# Two-level deperturbation and intensity interference

## Premises

**Student:** Suppose I expect one rotational line of a diatomic molecule and find two, neither at the expected position. I want to recover the unperturbed levels and the coupling between them. What must I assume?

**Lecturer:** Four things.

1. The molecule is free of external fields, and nuclear spin is left out. Its Hamiltonian $H=H_0+H'$ commutes with the squared total angular momentum, with its space-fixed component and with parity. The eigenstates of $H_0$ are Born–Oppenheimer products of electronic, vibrational and rotational functions. The part $H'$ contains the action of the nuclear kinetic energy on the electronic functions and the spin–orbit interaction.
2. Two orthonormal eigenstates $|1\rangle$ and $|2\rangle$ of $H_0$, with the same $J$, $M$ and parity, are coupled by $H'$ to each other and to no other state.
3. We observe electric dipole transitions to this pair from one lower level $|0\rangle$, which has a known energy and takes no part in the mixing. The two transition moments are real when the coupling is chosen real.
4. The light is weak, the sample is optically thin, the upper levels are empty and the two lines are resolved.

**Student:** Why the same $J$? A level with another $J$ might lie much closer in energy.

**Lecturer:** Take the matrix element of $[\mathbf J^2,H]=0$ between states with quantum numbers $J_1$ and $J_2$:

$$[J_1(J_1+1)-J_2(J_2+1)]\,\langle 1|H|2\rangle=0 .$$

For $J_1\ne J_2$ the coupling is zero, however close the levels lie. The same argument applies to $M$ and to parity. So each $J$ has its own two-level problem, and by the Wigner–Eckart theorem its matrix does not depend on $M$.

## The energies

**Lecturer:** Define the deperturbed energies $E_1=\langle1|H|1\rangle$ and $E_2=\langle2|H|2\rangle$, which include the diagonal parts of $H'$. Choose the phase of $|2\rangle$ so that the nonzero coupling $H_{12}=\langle1|H|2\rangle$ is real and positive, and call it $V=|H_{12}|$. With $\bar E=(E_1+E_2)/2$ and the detuning $\Delta=E_1-E_2$,

$$H=\begin{pmatrix}E_1&V\\V&E_2\end{pmatrix}=\bar E\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}\Delta/2&V\\V&-\Delta/2\end{pmatrix}.$$

An eigenvalue $E$ makes the determinant of $H-E$ vanish, which gives $(E-\bar E)^2-\Delta^2/4-V^2=0$. The roots are

$$E_\pm=\bar E\pm\frac W2,\qquad W=2\sqrt{(\Delta/2)^2+V^2}. \tag{1}$$

Adding and subtracting them,

$$E_++E_-=E_1+E_2,\qquad E_+-E_-=W\ge 2|H_{12}|. \tag{2}$$

The sum of the energies is conserved. The gap reaches its lower bound when $\Delta=0$ and exceeds it otherwise.

**Student:** But second-order perturbation theory shifts each level by $V^2/|\Delta|$, and that diverges just where you claim the smallest gap.

**Lecturer:** By (1), the upper level lies above the higher of $E_1$ and $E_2$ by $\delta=(W-|\Delta|)/2$, and the lower level lies below the other by the same amount. Since $\delta+|\Delta|=(W+|\Delta|)/2$, the product $\delta(\delta+|\Delta|)$ equals $(W^2-\Delta^2)/4=V^2$. Hence

$$\delta=\frac{V^2}{|\Delta|+\delta}.$$

Your expression drops $\delta$ from the denominator, so it is too large by the factor $1+\delta/|\Delta|$. At $\Delta=0$ the dropped term is the whole denominator, and the equation gives $\delta=V$.

## The mixed states

**Lecturer:** Because $(\Delta/2)^2+V^2=(W/2)^2$, we can define a mixing angle by

$$\cos2\theta=\frac{\Delta}{W},\qquad \sin2\theta=\frac{V}{W/2},\qquad 0<\theta<\frac\pi2 . \tag{3}$$

The range follows from $V>0$. As $\Delta$ falls from large positive to large negative values, $\theta$ rises steadily from near $0$, through $\pi/4$ at $\Delta=0$, toward $\pi/2$. The Hamiltonian becomes

$$H-\bar E=\frac W2\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.$$

Write $c=\cos\theta$ and $s=\sin\theta$. The eigenstates are

$$|+\rangle=c|1\rangle+s|2\rangle,\qquad |-\rangle=s|1\rangle-c|2\rangle . \tag{4}$$

**Student:** You wrote those down without solving for them. How do I know which belongs to the upper level?

**Lecturer:** Apply the matrix of sines and cosines, and use the subtraction formulas. Acting on $(c,s)$ it gives the components

$$c\cos2\theta+s\sin2\theta=c,\qquad c\sin2\theta-s\cos2\theta=s,$$

so that vector has energy $\bar E+W/2$. Acting on $(s,-c)$ it gives

$$s\cos2\theta-c\sin2\theta=-s,\qquad s\sin2\theta+c\cos2\theta=c,$$

so that vector has energy $\bar E-W/2$. Both have unit length, and their scalar product is zero. The half-angle formulas with (3) then give the weights:

$$c^2=\frac12\left[1+\frac{E_1-E_2}{E_+-E_-}\right],\qquad s^2=\frac12\left[1-\frac{E_1-E_2}{E_+-E_-}\right]. \tag{5}$$

State 1 has weight $c^2$ in the upper level and $s^2$ in the lower one. When $\Delta$ changes sign, its larger share passes from one level to the other, while the levels stay at least $2|H_{12}|$ apart.

## The line strengths

**Student:** Then the upper line should have $c^2$ times the strength of state 1 plus $s^2$ times that of state 2.

**Lecturer:** The dipole operator acts linearly on the state, so we must add amplitudes and square afterwards. Let $\mu_1$ and $\mu_2$ be the reduced dipole matrix elements from $|0\rangle$ to the two basis states, including their vibrational and rotational factors. Both states have the same $J$, so the Wigner–Eckart theorem gives them the same $M$-dependent factor, which drops out of any comparison. Take $\mu_1\neq0$ and choose the phase of $|0\rangle$ to make it positive. From (4), the line strengths are

$$S_+=|c\mu_1+s\mu_2|^2,\qquad S_-=|s\mu_1-c\mu_2|^2 . \tag{6}$$

Expand the squares, with real moments and $cs=V/W$:

$$S_+=c^2\mu_1^2+s^2\mu_2^2+2\mu_1\mu_2\frac{V}{W},$$

$$S_-=s^2\mu_1^2+c^2\mu_2^2-2\mu_1\mu_2\frac{V}{W}.$$

Your weighted average is the first two terms. The third is the interference term, and it cancels in the sum:

$$S_++S_-=\mu_1^2+\mu_2^2 . \tag{7}$$

**Student:** That term has the sign of $V$, and you made $V$ positive by choosing a phase. A spectrum cannot depend on your choice.

**Lecturer:** Replace $|2\rangle$ by $-|2\rangle$. Both $H_{12}$ and $\mu_2$ change sign, so the product $H_{12}\mu_1\mu_2$ is unchanged. Reversing $|1\rangle$ or $|0\rangle$ also changes two of its three factors. The sign of the product is therefore physical. If it is positive, the upper line gains over your weighted average and the lower line loses, on both sides of $\Delta=0$. If it is negative, the transfer runs the other way. With our convention $V>0$, that sign is carried by $\mu_2$.

**Student:** And is the absorption itself conserved? The two lines have different frequencies.

**Lecturer:** Under premise 4, Fermi's golden rule makes the integrated absorption coefficient proportional to the transition frequency times the line strength. The remaining factor, which contains the population of the lower level, is common to both lines. Define the intensity $I$ as the integrated absorption coefficient divided by the transition frequency. Then $I_-/I_+=S_-/S_+$, and (7) is a sum rule for these intensities.

## When a line vanishes

**Lecturer:** Setting each amplitude in (6) to zero gives

$$S_+=0\iff\tan\theta=-\frac{\mu_1}{\mu_2},\qquad S_-=0\iff\tan\theta=\frac{\mu_2}{\mu_1}. \tag{8}$$

By (7), the surviving line then carries the whole strength.

**Student:** Two conditions. So if I sweep the detuning through the crossing, each line disappears once?

**Lecturer:** No, because $\tan\theta$ is positive throughout the range (3). Let $\rho=\mu_2/\mu_1$. For $\rho>0$ the lower line can vanish and the upper cannot; for $\rho<0$ the upper can and the lower cannot. To locate the zero, use

$$\frac{\Delta}{V}=2\cot2\theta=\cot\theta-\tan\theta .$$

Inserting either $\tan\theta=\rho$ or $\tan\theta=-1/\rho$ gives the same expression,

$$\Delta_0=V\left(\frac1\rho-\rho\right). \tag{9}$$

For each nonzero $\rho$ there is one such detuning, and it coincides with the closest approach when $|\rho|=1$. Here we needed the real moments of premise 3: if $\rho$ had an imaginary part, neither amplitude could vanish, since $c$ and $s$ are real and nonzero.

We can also write $\mu_1=m\cos\phi$ and $\mu_2=m\sin\phi$, with $m^2=\mu_1^2+\mu_2^2$ and $\tan\phi=\rho$. The subtraction formulas turn (6) into

$$S_+=m^2\cos^2(\theta-\phi),\qquad S_-=m^2\sin^2(\theta-\phi). \tag{10}$$

A line vanishes when its eigenvector is perpendicular to the vector $(\mu_1,\mu_2)$.

## A dark perturber

**Student:** Suppose state 2 is dark, $\mu_2=0$. Why should I see a second line at all?

**Lecturer:** Both mixed states contain state 1. Equation (6) gives $S_+=c^2\mu_1^2$ and $S_-=s^2\mu_1^2$. Call the stronger line the main line and the weaker one the extra line. For $\Delta>0$ the main line is the upper one, and

$$\frac{I_{\rm extra}}{I_{\rm main}}=\frac{s^2}{c^2}=\tan^2\theta .$$

**Student:** Beyond the crossing $\theta$ exceeds $\pi/4$, and your extra line becomes stronger than your main line.

**Lecturer:** For $\Delta<0$ the names change places, and the ratio is $\cot^2\theta=\tan^2(\pi/2-\theta)$. Let $\vartheta$ be the smaller of $\theta$ and $\pi/2-\theta$. With (5), both cases read

$$r\equiv\frac{I_{\rm extra}}{I_{\rm main}}=\tan^2\vartheta=\frac{W-|\Delta|}{W+|\Delta|}\le1 . \tag{11}$$

Now we can deperturb, which means finding $E_1$, $E_2$ and $V$ from the spectrum. The line positions give $E_\pm$ and hence $W$. Solve (11) for $|\Delta|$ and insert the result in $V^2=(W^2-\Delta^2)/4$:

$$|\Delta|=W\,\frac{1-r}{1+r},\qquad V=W\,\frac{\sqrt r}{1+r}. \tag{12}$$

The intensity-weighted mean of the two levels is

$$\frac{I_+E_++I_-E_-}{I_++I_-}=c^2E_++s^2E_-=\bar E+\frac W2\cos2\theta=E_1 .$$

That fixes the bright state, and (2) gives $E_2=E_++E_--E_1$.

**Student:** What makes such a pair a window between singlets and triplets?

**Lecturer:** Let $|0\rangle$ and $|1\rangle$ be pure singlets and $|2\rangle$ a pure triplet. The dipole operator does not act on spin, so $\mu_2=0$. Add a second, successive transition from one of the mixed levels to a higher pure triplet. Its moment is zero from $|1\rangle$ and some $\eta$ from $|2\rangle$. The product of the two line strengths is $(c^2\mu_1^2)(s^2\eta^2)$ through the upper level and $(s^2\mu_1^2)(c^2\eta^2)$ through the lower. Both equal $Q\mu_1^2\eta^2/4$, where

$$Q=4c^2s^2=\frac{V^2}{(\Delta/2)^2+V^2}. \tag{13}$$

The factor $Q$ has its maximum, 1, at $\Delta=0$. We shall call the two levels window levels when $Q\ge1/2$, which is the condition $V\ge|\Delta|/2$.

## Deperturbation without assuming darkness

**Student:** I distrust (12). How could I tell from the two lines that the perturber is dark?

**Lecturer:** From one pair of lines you cannot. Two positions and one intensity ratio are three data, while $E_1$, $E_2$, $V$ and $\rho$ are four unknowns. To see what (12) returns in general, form the orthonormal combinations

$$|B\rangle=\cos\phi\,|1\rangle+\sin\phi\,|2\rangle,\qquad |D\rangle=-\sin\phi\,|1\rangle+\cos\phi\,|2\rangle .$$

Their transition moments are $m$ and $0$. Every such pair can thus be described as one bright and one dark state, with the coupling

$$\langle B|H|D\rangle=V\cos2\phi-\frac\Delta2\sin2\phi .$$

By (10), the observed $r$ is $\tan^2(\theta-\phi)$ or its reciprocal. Either value in (12) gives the apparent coupling

$$V_{\rm app}=\frac W2\,|\sin2(\theta-\phi)|=\left|V\cos2\phi-\frac\Delta2\sin2\phi\right|, \tag{14}$$

where the last step uses (3). So (12) returns the magnitude of the coupling between $|B\rangle$ and $|D\rangle$, which are the original states when $\phi=0$.

**Student:** Then I need more data, and a premise that connects them.

**Lecturer:** Use several values of $J$, and add a fifth premise. With $x=J(J+1)$, the deperturbed levels are those of rigid rotors, $E_i=T_i+B_ix$, with band origins $T_i$ and unequal rotational constants $B_i$. Both $V$ and, within one branch, $\rho$ are independent of $J$.

Write $\Delta B=B_1-B_2$. The detuning is then $\Delta=\Delta B\,(x-x_c)$, with the crossing at $x_c=-(T_1-T_2)/\Delta B$, and (1) gives

$$W^2=(\Delta B)^2(x-x_c)^2+4|H_{12}|^2=p_2x^2+p_1x+p_0 .$$

Three gaps at different $J$ determine this parabola. If $y=W^2$ takes the values $y_\alpha,y_\beta,y_\gamma$ at $x_\alpha,x_\beta,x_\gamma$, the slope of a chord is

$$k_{\alpha\beta}=\frac{y_\beta-y_\alpha}{x_\beta-x_\alpha}=p_1+p_2(x_\alpha+x_\beta).$$

Subtracting two such slopes gives $p_2=(k_{\beta\gamma}-k_{\alpha\beta})/(x_\gamma-x_\alpha)$. One slope then gives $p_1$, and one point gives $p_0$. Completing the square,

$$|\Delta B|=\sqrt{p_2},\qquad x_c=-\frac{p_1}{2p_2},\qquad V=\frac12\sqrt{p_0-\frac{p_1^2}{4p_2}}. \tag{15}$$

The two signs of $\Delta B$ correspond to exchanging the labels 1 and 2. By (2), the sum $E_++E_-$ is the straight line $T_1+T_2+(B_1+B_2)x$, whatever the coupling. Sums and differences together give both origins and both rotational constants.

**Student:** Why not just halve the smallest gap I observe?

**Lecturer:** Because $J$ is discrete, and $x_c$ need not be one of the allowed values of $x$. Half the smallest gap is an upper bound on $V$ by (2), whereas (15) finds the minimum of the parabola between the levels.

The intensities now determine $\rho$. Equation (3) gives $\theta$ at each $J$, and $I_-/I_+=\tan^2(\theta-\phi)$ leaves two candidates for the angle, $\phi$ and $2\theta-\phi$, modulo $\pi$. The second changes with $J$ and the first does not, so two values of $J$ decide between them.

As for validity, (1) to (5) rest on premises 1 and 2. The line strengths need premise 3, their identification with intensities needs premise 4, and (15) needs the fifth premise.

## A numerical illustration

**Student:** Show me the sizes for the window levels of $\mathrm{Na_2}$.

**Lecturer:** We take a model of that kind, with assumed parameters, so the results belong to the model and not to the real molecule. State 1 is a vibrational level of $A\,{}^1\Sigma_u^+$, whose rotational levels have parity $(-1)^J$. State 2 is a vibrational level of $b\,{}^3\Pi_u$, in the component with the same parity and with $\Omega=0$, where $\Omega$ is the projection of the electronic angular momentum on the axis. The coupling is spin–orbit. Premise 2 leaves out the other triplet components and vibrational levels. The lower level belongs to a ${}^1\Sigma_g^+$ state.

Express energies as wavenumbers, with $T_2=0$. Assume $T_1$ = 10 cm⁻¹, $B_1$ = 0.11 cm⁻¹, $B_2$ = 0.15 cm⁻¹ and $V$ = 1.0 cm⁻¹. The columns $r$ and $Q$ refer to a dark triplet. For the last column we give the triplet a moment, with an assumed ratio $\rho$ = 0.2.

| $J$ | $\Delta$ (cm⁻¹) | $W$ (cm⁻¹) | $c^2$ | $r$ | $Q$ | $S_-/m^2$ |
|---|---|---|---|---|---|---|
| 5 | 8.80 | 9.02 | 0.988 | 0.0126 | 0.0491 | 0.00732 |
| 11 | 4.72 | 5.13 | 0.960 | 0.0413 | 0.152 | 9.01 × 10⁻⁶ |
| 14 | 1.60 | 2.56 | 0.812 | 0.231 | 0.610 | 0.0615 |
| 15 | 0.400 | 2.04 | 0.598 | 0.672 | 0.962 | 0.221 |
| 16 | −0.880 | 2.19 | 0.299 | 0.426 | 0.838 | 0.510 |
| 20 | −6.80 | 7.09 | 0.0203 | 0.0207 | 0.0796 | 0.889 |

The deperturbed levels cross at $x_c$ = 250, which corresponds to a formal $J$ of 15.3. The smallest gap, at $J=15$, is 2.04 cm⁻¹, against the bound $2|H_{12}|$ = 2 cm⁻¹. For the dark triplet, the main line is the upper one through $J=15$ and the lower one from $J=16$ on. The window condition holds for $J=14$, 15 and 16.

**Student:** In the last column the lower line is weaker at $J=11$ than at $J=5$, although the mixing is stronger.

**Lecturer:** That is the interference zero. Equation (9) puts it at $\Delta_0$ = 4.80 cm⁻¹, a formal $J$ of 10.9. At $J=11$ the lower line keeps a fraction 9.01 × 10⁻⁶ of the total strength, against 0.0396 for a dark triplet. Beyond the crossing the weak line is the upper one, and it gains: at $J=20$ its fraction is 0.111, against 0.0203.

Equation (10) divides the strength between the two lines, and the figure follows both fractions on a logarithmic scale, with $J$ treated as continuous and $V$ = 1.0 cm⁻¹, for a dark triplet and for $\rho$ = 0.2. With a dark triplet neither line vanishes, and the two are equally strong at the crossing, a formal $J$ of 15.3. With the triplet moment the lower line passes through zero at a formal $J$ of 10.9, and the lines become equally strong only beyond the crossing.

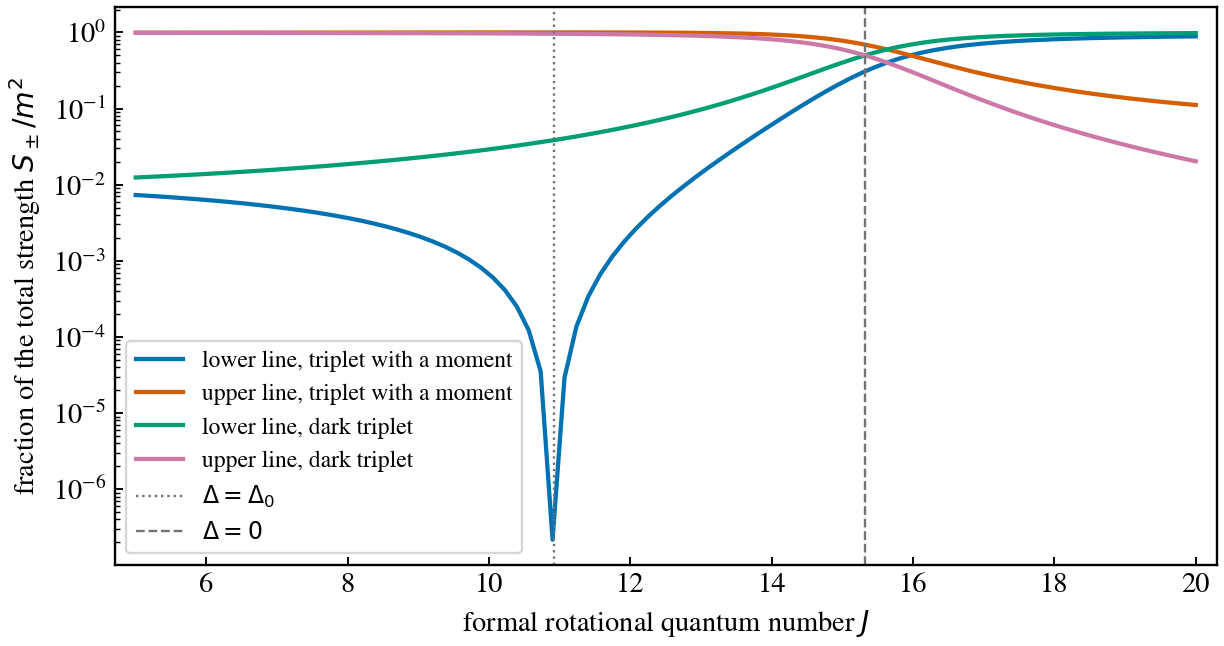

**Student:** And if I treat these lines as data and deperturb them?

**Lecturer:** For the dark triplet at $J=14$, the gap and the ratio $r$ = 0.231 in (12) return $V$ = 1 cm⁻¹. With $\rho$ = 0.2 the gap is the same, but the ratio is 0.0655, and (12) returns the apparent coupling (14), 0.615 cm⁻¹. At this $J$ and with this sign of $\rho$, a perturber with 4.0 percent of the strength of the bright state thus lowers the inferred coupling by 38 percent. The gaps at $J=14$, 15 and 16 do not depend on $\rho$, and inserted unrounded in (15) they return $|\Delta B|$ = 0.0400 cm⁻¹, $x_c$ = 250 and $V$ = 1 cm⁻¹ in both cases.